# Does all the rf current in the bulk flow through electrons?

## The result and the assumption I am testing

I start from the Ohmic power per unit electrode area of a capacitively coupled discharge whose bulk has a cosine density profile. The bulk occupies $-d/2<x<d/2$, the electron density is $n=n_0\cos\beta x$, and the current density has amplitude $J$. With a uniform collision frequency $\nu_m$ for momentum transfer, the result is

$$S_0=\frac{m\nu_m J^2}{2e^2n_0}\,\frac{2}{\beta}\,\Lambda,\qquad \Lambda=\ln\tan\!\left(\frac{\pi}{4}+\frac{\beta d}{4}\right).$$

I write $u=\beta x$, $u_0=\beta d/2$, and $h=\cos u_0$ for the edge-to-centre density ratio. Then the half-angle formula gives

$$\Lambda=\ln\frac{1+\sqrt{1-h^2}}{h},$$

which tends to $\ln(2/h)$ as $h\to0$. The local power goes as $1/n$, peaks at the plasma edges, and gives a total that grows logarithmically as $h$ falls.

The assumption under test is that the *electron* current density is uniform. In one dimension, the quantity that charge conservation and Gauss's law make uniform is the sum of electron current and displacement current. Treating the two as the same puts the whole of $J$ through the electrons, even at the edges, where the electrons are fewest. That is where the integrand is largest, so I want the correction there as well as in the total.

My premises are these:

- All rf quantities vary as $e^{i\omega t}$ with peak amplitudes, and products of oscillating quantities are dropped.
- The density profile and the bulk boundaries are static, and ions carry no rf current.
- Electrons respond as a cold fluid with constant $\nu_m$. Electron pressure and the static ambipolar field stay out of the rf momentum balance.
- The amplitude $J$ of the *total* current density is held fixed when I compare the two versions.

## Where the assumption enters

The electron momentum balance is $m(\nu_m+i\omega)v=-eE$, and the electron current density is $J_c=-env$. Hence

$$E=\frac{m(\nu_m+i\omega)}{e^2n}J_c.$$

The time-averaged power density given to the electrons is

$$P=\tfrac12\,\mathrm{Re}(J_cE^*)=\frac{m\nu_m}{2e^2n}|J_c|^2.$$

So far nothing has been assumed about how $J_c$ varies with $x$. The step to $S_0$ replaces $|J_c|^2$ by $J^2$ and takes it out of the integral. What remains is $\int\sec u\,du$, which supplies the logarithm.

To undo that step I keep the displacement current $i\omega\varepsilon_0E$. With $\omega_{p0}^2=e^2n_0/(\varepsilon_0m)$ and $s=n/n_0=\cos u$, its ratio to the electron current is

$$\frac{i\omega\varepsilon_0E}{J_c}=\frac{-a+ib}{s},\qquad a=\frac{\omega^2}{\omega_{p0}^2},\qquad b=\frac{\omega\nu_m}{\omega_{p0}^2}.$$

The two parts do different things. The part $ib$ comes from collisions and is in quadrature with the electron current. The part $-a$ comes from electron inertia and is in antiphase with it. Since $J=J_c+i\omega\varepsilon_0E$,

$$F(s)\equiv\frac{|J_c|^2}{J^2}=\frac{s^2}{(s-a)^2+b^2}.$$

The corrected local power is therefore the old one multiplied by $F$:

$$P=\frac{m\nu_mJ^2}{2e^2n_0}\,\frac{F(s)}{s}.$$

As a check on this route, I can take half of $J^2$ times the real part of the complex resistivity $1/(\sigma+i\omega\varepsilon_0)$, where $\sigma=e^2n/[m(\nu_m+i\omega)]$. It gives the same expression, because the displacement current itself absorbs no average power.

The sign of the effect is not obvious beforehand. A quadrature component alone takes current away from the electrons, while an antiphase component alone makes the electrons carry more than $J$ as long as its amplitude is less than twice that of the electron current. The two balance where $F=1$, which is at

$$s_\times=\frac{a^2+b^2}{2a}=\frac{\nu_m^2+\omega^2}{2\omega_{p0}^2}.$$

Denser regions heat more than the simple result says, and thinner regions heat less.

## The first correction

I expand $F$ in powers of $\omega$ at fixed density and fixed $\nu_m$. It matters that $a$ and $b^2$ are both of order $\omega^2$. Keeping the term linear in $a$ and dropping $b^2$ would mix orders and could give the wrong sign. To order $\omega^2$,

$$F=1+\frac{2a}{s}-\frac{b^2}{s^2}+O(\omega^4).$$

Dividing by $s$ and integrating across the bulk, I need three integrals:

$$\int_{-u_0}^{u_0}\sec u\,du=2\Lambda,\qquad \int_{-u_0}^{u_0}\sec^2u\,du=2\tan u_0,$$

$$\int_{-u_0}^{u_0}\sec^3u\,du=\sec u_0\tan u_0+\Lambda.$$

The last one follows from one integration by parts. Writing $S=S_0(1+\delta)$ to this order, I get

$$\boxed{\;\delta=\frac{2a\tan u_0}{\Lambda}-\frac{b^2}{2}\left(1+\frac{\sec u_0\tan u_0}{\Lambda}\right)\;}$$

The inertial term grows as $1/h$ for small $h$, apart from the logarithm. The collisional term grows as $1/h^2$. A strongly depleted edge thus favours the collisional term, and the correction becomes a loss.

The expansion also says when it can be trusted. The ratio $J_c/J=s/(s-a+ib)$ is a geometric series in $(a-ib)/s$. Its convergence over the whole bulk, edges included, requires

$$\sqrt{a^2+b^2}<h.$$

In words, the displacement current at the edge must be smaller in amplitude than the electron current there.

## Numbers for the hydrogen discharge

The setting is H$_2$ at 100 Pa in a gap of 2 cm, driven at 13.56 MHz. The rest I have to assume, so the results below belong to a model discharge:

| Assumed parameter | Value |
|---|---|
| gas temperature | 300 K |
| electron momentum-transfer rate coefficient | 10⁻¹³ m$^3$/s |
| central electron density $n_0$ | 2 × 10¹⁵ m$^{-3}$ |
| edge-to-centre ratio $h$ | 0.1 |
| thickness of each sheath | 2 mm |
| total current density amplitude $J$ | 2 A/m$^2$ |

The ideal gas law gives the gas density, and multiplying by the rate coefficient gives $\nu_m=$ 2.41 × 10⁹ s$^{-1}$. The angular frequency is $\omega=$ 8.52 × 10⁷ s$^{-1}$, so $\omega/\nu_m=$ 0.0353. Subtracting the two sheaths from the gap leaves a bulk width $d=$ 16.0 mm.

The two small parameters are $a=$ 0.00114 and $b=$ 0.0323. The collisional one is larger, by the factor $\nu_m/\omega$.

The uncorrected power is $S_0=$ 2.79 W/m$^2$, with $\Lambda=$ 2.99. The correction is made up as follows:

- inertial term: +0.758 %
- collisional term: −1.79 %
- sum $\delta$: −1.03 %

In absolute terms the sum is −0.0287 W/m$^2$. Integrating the full $F(s)/s$ numerically instead of its expansion gives a change of −0.987 %. The first correction therefore captures the effect to within a tenth of its own size.

The total hides a larger local change. At the plasma edge the full factor $F(h)$ lowers the power density by 7.56 %. The displacement current there has an amplitude of 32.3 % of the electron current. The power loss is much smaller than that ratio because the two currents are nearly in quadrature. Their amplitudes add almost as the sides of a right triangle, so the ratio enters the power mainly through its square.

The crossover sits at $n/n_0=$ 0.458. Inside that contour the electrons carry slightly more than $J$ and heat more. Outside it they carry less.

## How the sign depends on density

I now vary $n_0$ and hold $h$, $\nu_m$ and $\omega$ fixed. Since $a\propto1/n_0$ and $b^2\propto1/n_0^2$, the correction has the form $A/n_0-B/n_0^2$ with positive $A$ and $B$. It changes sign at

$$n_*=\frac{\varepsilon_0m\nu_m^2}{4e^2}\left(\sec u_0+\Lambda\cot u_0\right),$$

which is 4.72 × 10¹⁵ m$^{-3}$ here. Below $n_*$ the simple result overstates the heating, and above it the simple result understates it, both to first order.

The understatement is bounded. The form $A/n_0-B/n_0^2$ has its maximum at $n_0=2n_*$, with the value

$$\delta_{\max}=\frac{A^2}{4B}=2\left(\frac{\omega}{\nu_m}\right)^2\frac{\tan^2u_0}{\Lambda(\Lambda+\sec u_0\tan u_0)}.$$

For the model discharge this is 0.0804 %. There is no matching bound on the loss side of the first-order formula, because $-B/n_0^2$ takes over as the density falls. The convergence condition then fails, and I have to go back to the full integral.

## What happens to the logarithm

The simple result diverges as $h\to0$. The corrected one does not. For $b>0$ the integrand $s/[(s-a)^2+b^2]$ is bounded, and the range of $u$ is finite, so the integral stays finite even when the edge density vanishes.

I can see the cut-off in closed form in the limit $\omega/\nu_m\to0$ at fixed $b$. In this limit $a=b\,\omega/\nu_m$ vanishes. Substituting $t=\sin u$, the quantity that replaces $\Lambda$ becomes

$$\Lambda_b=\int_0^{u_0}\frac{\cos u\,du}{\cos^2u+b^2}=\int_0^{\sin u_0}\frac{dt}{1+b^2-t^2}.$$

The second integral is an inverse hyperbolic tangent, which I rewrite as a logarithm:

$$\Lambda_b=\frac{1}{\sqrt{1+b^2}}\,\ln\frac{\sqrt{1+b^2}+\sqrt{1-h^2}}{\sqrt{h^2+b^2}}.$$

For $b=0$ this is $\Lambda$ again. For small $h$ and $b$ it tends to $\ln\left(2/\sqrt{h^2+b^2}\right)$. The displacement current thus replaces the edge ratio $h$ by $\sqrt{h^2+b^2}$. Once $h$ drops below $b$, further depletion of the edge adds little to the total, and the logarithm stops at about $\ln(2/b)$.

To see the same thing with the inertial part included, I keep $n_0$, $\nu_m$ and $\omega$ and vary the edge ratio over assumed values. The column $\Lambda_F$ is the full integral of $F(s)/s$ from $0$ to $u_0$.

| $h$ | $\Lambda$ | $\Lambda_F$ | first correction, % | full correction, % |
|---|---|---|---|---|
| 0.3 | 1.87 | 1.87 | 0.039 | 0.039 |
| 0.1 | 2.99 | 2.96 | −1.0 | −0.99 |
| 0.03 | 4.20 | 3.86 | −12 | −8.1 |
| 0.01 | 5.30 | 4.13 | −94 | −22 |

The first row has a small gain, because its edge is not thin enough for the collisional term to win. The second row is the model discharge. In the last two rows $\sqrt{a^2+b^2}$ exceeds $h$. The series no longer converges at the edge, and the first correction overstates the loss.

At $h=0$ the full integral reaches 4.18. The closed form without inertia gives 4.12. The small excess is the inertial part, which still pushes some extra current through the electrons.

The plot below shows $\Lambda$ and $\Lambda_F$ against the edge ratio $h$, with $n_0=$ 2 × 10¹⁵ m$^{-3}$, $\nu_m=$ 2.41 × 10⁹ s$^{-1}$ and $\omega=$ 8.52 × 10⁷ s$^{-1}$ held fixed. The curves nearly coincide at large $h$ and separate visibly as $h$ falls towards $\sqrt{a^2+b^2}=$ 0.0323. Below that value $\Lambda$ keeps climbing, while $\Lambda_F$ levels off towards its limit at $h=0$.

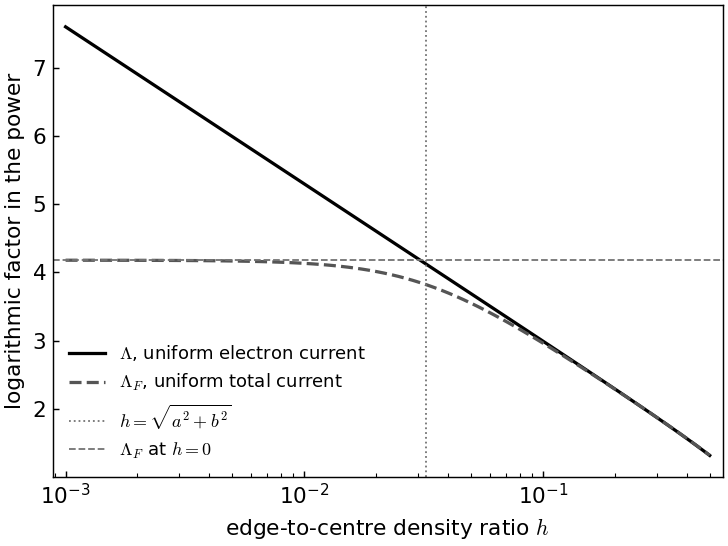

## What I keep from this

The formula for $S_0$ needs the electron current to be uniform, while one-dimensional continuity makes the total current uniform. The factor between the two versions of the local power is $|J_c|^2/J^2$. Its first correction combines an inertial gain and a collisional loss of the same order in $\omega$.

For the assumed H$_2$ discharge the total changes by −1.03 %, and the power density at the edge by −7.56 %. Before I use the logarithm for a more depleted edge, I compare the edge density with

$$n_b=n_0\sqrt{a^2+b^2}=\frac{\varepsilon_0m\,\omega\sqrt{\nu_m^2+\omega^2}}{e^2},$$

which is 6.47 × 10¹³ m$^{-3}$ here and does not depend on $n_0$. At an edge density of $n_b$ the two currents have equal amplitudes. Below it I use the full integral in place of $\Lambda$.